# Coverage and uptake in a deep porous body by quadrature

A precursor pulse enters a porous body through one face and reacts with the internal surface. Two quantities are derived here: the number of molecules taken up per face area, in closed form, and the coverage at each depth, as a single integral. Both depend on the pulse through the exposure at the face, whatever the shape of the pulse in time.

## 1. Premises and conventions

The body fills $x>0$, and its face is the plane $x=0$. All quantities vary with depth $x$ and time $t$ alone.

- $c(x,t)$ is the number of precursor molecules per volume of pore space. The porosity $\varepsilon$ is the pore volume per body volume, so the gas held per body volume is $\varepsilon c$.
- The flux per total face area is $J=-D_{\rm eff}\,\partial c/\partial x$. This defines $D_{\rm eff}$.
- $s$ is the internal surface area per body volume.
- $q$ is the number of molecules taken up per internal surface area at saturation. The coverage $\theta$ is the fraction of this number already taken up, with $\theta=0$ at $t=0$.
- Uptake is irreversible and follows Langmuir kinetics with a rate coefficient $k$, which has the dimension of a velocity:

$$q\,\frac{\partial\theta}{\partial t}=k\,c\,(1-\theta).\tag{1}$$

The parameters $D_{\rm eff}$, $s$, $q$, $k$ and $\varepsilon$ are positive constants during the pulse. Reaction products neither occupy sites nor alter the transport. The concentration at the face is prescribed, and the pores hold no precursor at $t=0$.

The exposure at depth $x$ is the time integral

$$P(x,t)=\int_0^t c(x,t')\,dt',\qquad P_0=P(0,t).\tag{2}$$

It is taken to be bounded throughout the body.

## 2. Coverage as a function of exposure

At a fixed depth, equation (1) can be separated:

$$\frac{d\theta}{1-\theta}=\frac{k}{q}\,c\,dt.$$

Integration from the bare surface gives $-\ln(1-\theta)=kP/q$, hence

$$\theta=1-e^{-kP/q}.\tag{3}$$

The coverage at a point therefore depends on the accumulated exposure there. Two pulses with different time courses but the same local exposure leave the same local coverage.

## 3. The equation for the exposure

Conservation of molecules in a thin slice of the body reads

$$\varepsilon\frac{\partial c}{\partial t}=D_{\rm eff}\frac{\partial^2c}{\partial x^2}-s\,q\,\frac{\partial\theta}{\partial t}.\tag{4}$$

The last term is the number of molecules removed from the gas per body volume and time. Integrating from 0 to $t$, with no gas and no coverage at the start, gives

$$\varepsilon c(x,t)=D_{\rm eff}P''-s\,q\,\theta,\tag{5}$$

where a prime denotes a derivative with respect to $x$ at fixed $t$.

The left side drops out under either of two premises:

1. **Quasi-steady diffusion.** The storage term in equation (4) is set to zero throughout. The left side of equation (5) is then absent at every time $t$.
2. **A completed purge.** The time $t$ is chosen after the pores have emptied of precursor. Then $c(x,t)=0$, and the left side vanishes without the quasi-steady premise. The exposure $P_0$ must then include any precursor present at the face during the purge.

In both cases equation (3) turns the balance into

$$D_{\rm eff}P''=s\,q\left[1-e^{-kP/q}\right].\tag{6}$$

Time has become a parameter that enters through $P_0$.

## 4. What happens deep in the body

A second-order equation needs two conditions. One is $P(0)=P_0$. The other follows from boundedness.

Since $P\ge0$, the right side of equation (6) is nonnegative, so $P'$ cannot decrease with depth. If $P'$ were positive at some depth, $P$ would grow at least linearly from there on, against the premise that it is bounded. Thus $P'\le0$ everywhere.

The exposure is therefore nonincreasing and bounded below by zero, so it tends to a limit $P_\infty\ge0$. The slope also has a limit, because it is nondecreasing and bounded above by zero. That limit must be zero, since a negative one would carry $P$ below zero.

Suppose now that $P_\infty>0$. Then $P\ge P_\infty$ at all depths, and equation (6) gives

$$P''\ge\frac{s\,q}{D_{\rm eff}}\left[1-e^{-kP_\infty/q}\right]>0.$$

The slope would increase without bound, which contradicts its zero limit. Hence

$$P\to0,\qquad P'\to0\qquad (x\to\infty).\tag{7}$$

## 5. The first integral

Define

$$G(P)=\int_0^P\left[1-e^{-kp/q}\right]dp
=P-\frac{q}{k}\left[1-e^{-kP/q}\right].\tag{8}$$

Multiply equation (6) by $P'$. The left side becomes the derivative of $D_{\rm eff}(P')^2/2$, and the right side becomes the derivative of $s\,q\,G(P)$, by the chain rule. Therefore

$$\frac{d}{dx}\left[\frac{D_{\rm eff}}{2}(P')^2-s\,q\,G(P)\right]=0.$$

The bracket has the same value at all depths. By equation (7) and $G(0)=0$, that value is zero. With $P'\le0$ the root is

$$P'=-\sqrt{\frac{2\,s\,q\,G(P)}{D_{\rm eff}}}.\tag{9}$$

## 6. Uptake per face area

The number of molecules bound beyond a depth $x$, per face area, is

$$N_{>}(x)=\int_x^\infty s\,q\,\theta\,dx'
=D_{\rm eff}\int_x^\infty P''\,dx'
=-D_{\rm eff}P'(x).\tag{10}$$

The second step uses equation (6), and the third uses the zero slope at great depth. At $x=0$, equations (8) to (10) give the total uptake:

$$\boxed{N=\sqrt{2D_{\rm eff}\,s\,q\left\{P_0-\frac{q}{k}\left[1-e^{-kP_0/q}\right]\right\}}}\tag{11}$$

Dividing by $s\,q$ gives the equivalent depth $H=N/(s\,q)$. This is the thickness of a fully covered layer that would hold the same number of molecules.

Squaring equation (11) and solving for the exposure gives a dosing relation:

$$P_0=\frac{s\,q\,H^2}{2D_{\rm eff}}+\frac{q}{k}\,\theta_0,\qquad
\theta_0=1-e^{-kP_0/q}.\tag{12}$$

Since $0<\theta_0<1$ for a nonzero pulse, the required exposure lies between $s\,q\,H^2/(2D_{\rm eff})$ and that value plus $q/k$. The finite reaction rate thus adds less than $q/k$ to the exposure, however large $H$ is.

## 7. Coverage at each depth

Scaled variables reduce the profile to one curve. Set

$$u=\frac{kP}{q},\qquad u_0=\frac{kP_0}{q},\qquad
\ell=\sqrt{\frac{D_{\rm eff}}{s\,k}},\qquad g(u)=u-1+e^{-u}.\tag{13}$$

Then $G(P)=(q/k)\,g(u)$. Multiplying equation (9) by $k/q$ gives

$$\frac{du}{dx}=-\frac{\sqrt{2g(u)}}{\ell}.$$

Separation and integration from the face inward yield

$$\frac{x}{\ell}=\int_u^{u_0}\frac{dv}{\sqrt{2\left(v-1+e^{-v}\right)}},\qquad
\theta=1-e^{-u}.\tag{14}$$

To use the coverage itself as the variable, put $v=-\ln(1-\varphi)$, so that $dv=d\varphi/(1-\varphi)$ and $v-1+e^{-v}=-\ln(1-\varphi)-\varphi$. The result is

$$\boxed{\frac{x}{\ell}=\int_\theta^{\theta_0}
\frac{d\varphi}{(1-\varphi)\sqrt{2\left[-\ln(1-\varphi)-\varphi\right]}}}\tag{15}$$

To find where the coverage has a chosen value, insert that value as the lower limit. A larger pulse changes the upper limit and leaves the integrand as it is, so it shifts the same curve deeper into the body.

In the same variables the uptake relations become

$$N=s\,q\,\ell\sqrt{2g(u_0)},\qquad H=\ell\sqrt{2g(u_0)},\qquad
\frac{N_>(x)}{N}=\sqrt{\frac{g(u)}{g(u_0)}}.\tag{16}$$

## 8. Two limits that are also bounds

Since $g(u)=\int_0^u(1-e^{-w})\,dw$, and since $1-e^{-w}$ is smaller than both $w$ and 1 for $w>0$, it follows that

$$g(u)<\frac{u^2}{2},\qquad g(u)<u\qquad(u>0).$$

Equation (16) then gives two upper bounds on the uptake:

$$N<P_0\sqrt{D_{\rm eff}\,s\,k},\qquad N<\sqrt{2D_{\rm eff}\,s\,q\,P_0}.\tag{17}$$

The ratio of $N$ to the first bound tends to 1 as $u_0\to0$, because $2g(u_0)/u_0^2\to1$. Uptake is then proportional to exposure.

The ratio of $N$ to the second bound tends to 1 as $u_0\to\infty$, because $g(u_0)/u_0\to1$. Uptake then grows as the square root of exposure, so doubling the equivalent depth takes four times the exposure in this limit. The second bound is the sharp-front expression, which equation (12) gives when the term containing $q/k$ is dropped.

The passage from the first bound in equation (17) to the second is shown here as the scaled uptake $N/(s\,q\,\ell)=H/\ell$ against $u_0$; in these variables no other parameter remains. The full result follows the first bound at small exposure and approaches the sharp-front bound at large exposure. The bounds cross at $u_0=2$, where the uptake is 75.3 % of their common value.

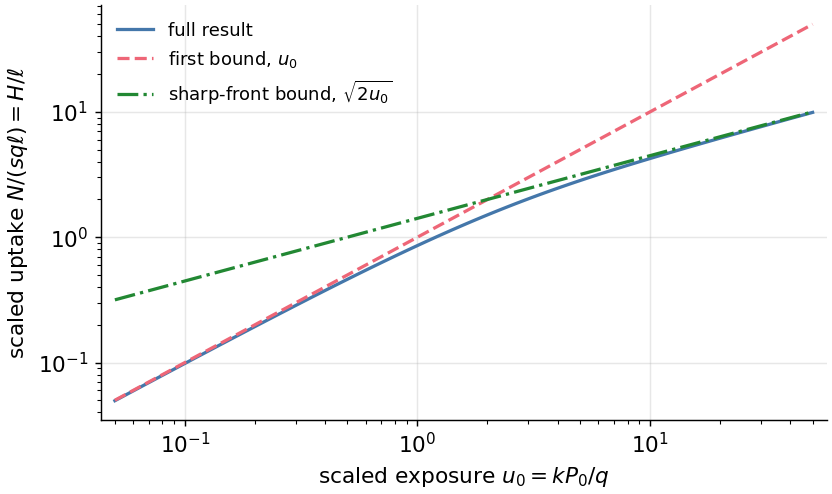

## 9. When a film counts as deep

Consider a film of thickness $L$ on a sealed substrate. Its exposure $P_L(x)$ obeys equation (6) with $P_L(0)=P_0$ and $P_L'(L)=0$. Let $N_L$ be its uptake, and let $P$ and $N$ continue to denote the semi-infinite body.

**Upper bound.** The first integral of the film, with its constant fixed at the sealed side, gives

$$N_L=\sqrt{2D_{\rm eff}\,s\,q\left[G(P_0)-G(P_L(L))\right]}\le N.$$

**Lower bound.** Let $w=P_L-P$ and suppose that $w$ is negative somewhere in the film. It then has a negative minimum.

- The minimum is not at the face, where $w=0$.
- It is not at the sealed side, where $w'(L)=-P'(L)>0$ and $w$ is smaller just inside.
- At an interior minimum $w''\ge0$. Yet $P_L<P$ there, so equation (6) gives $w''<0$.

Each case fails, so $P_L\ge P$ throughout the film. Its coverage is at least that of the semi-infinite body at the same depth. Consequently

$$N-N_>(L)\le N_L\le N.\tag{18}$$

Treating the film as semi-infinite therefore overestimates its uptake by at most the fraction $N_>(L)/N$ of the semi-infinite value $N$. Equation (16) supplies this fraction.

## 10. Illustration: diethylzinc in a compressed TiO₂ nanoparticle film

The film is a model made of equal spheres of diameter $d=$ 20 nm. After compression its porosity is $\varepsilon=$ 0.5, and its thickness is 5000 nm on a sealed substrate. The temperature is 450 K. Diethylzinc, of molecular mass 123.5 amu, is held at a partial pressure of 10 Pa at the face for 0.1 s and is absent there afterwards. The result is evaluated after a completed purge.

Three model parameters are assumed: a saturation uptake $q=$ 3 nm⁻², a reaction probability on the bare surface $\beta=$ 0.001, and a tortuosity factor $\tau=$ 2. The numbers below therefore belong to this model.

**Geometry.** A sphere has a surface-to-volume ratio $6/d$. With the area lost at contacts set to zero,

$$s=\frac{6(1-\varepsilon)}{d}.$$

This gives $s=$ 1.50 × 10⁸ m⁻¹. The pores are modelled as long cylinders with the same ratio of volume to area, so their diameter is $d_p=4\varepsilon/s=$ 13.3 nm.

**Transport and reaction.** The gas is ideal, and its molecules are taken to collide with the pore walls and not with each other. The mean speed is $\bar v=\sqrt{8k_BT/(\pi m)}=$ 278 m/s. For diffuse reflection from the walls, Knudsen's law gives a diffusivity $d_p\bar v/3$ in a long cylinder. The model film has

$$D_{\rm eff}=\frac{\varepsilon}{\tau}\,\frac{d_p\bar v}{3},\qquad k=\frac{\beta\bar v}{4}.$$

The second relation follows from the wall collision rate $c\bar v/4$ per area of an isotropic gas. The values are $D_{\rm eff}=$ 3.09 × 10⁻⁷ m²/s and $k=$ 0.0694 m/s.

**Exposure.** The ideal gas law gives $P_0=p\,t_p/(k_BT)=$ 1.61 × 10²⁰ s/m³, where $t_p$ is the pulse duration. The scaled exposure is $u_0=$ 3.73, the length scale is $\ell=$ 172 nm, and the face coverage is $\theta_0=$ 0.976.

**Profile.** Equations (14) and (16) give:

| Coverage | Depth (nm) | Share of uptake lying deeper (%) |
|---|---|---|
| 0.9 | 122 | 71.4 |
| 0.5 | 374 | 26.5 |
| 0.1 | 716 | 4.42 |
| 0.01 | 1120 | 0.428 |

The film is thicker than the last depth in the table. By equation (18), treating it as semi-infinite therefore overestimates the uptake by less than 0.428 % of the semi-infinite value $N$.

**Uptake.** Equation (11) gives

$$N=\sqrt{2D_{\rm eff}\,s\,q\left\{P_0-\frac{q}{k}\left[1-e^{-kP_0/q}\right]\right\}}$$

with the value **182 molecules per nm² of face area**. The equivalent fully covered depth is $H=$ 404 nm. The sharp-front bound in equation (17) would give 470 nm. In the dosing relation (12), the diffusion term accounts for 73.8 % of the exposure and the finite reaction rate for the remaining 26.2 %.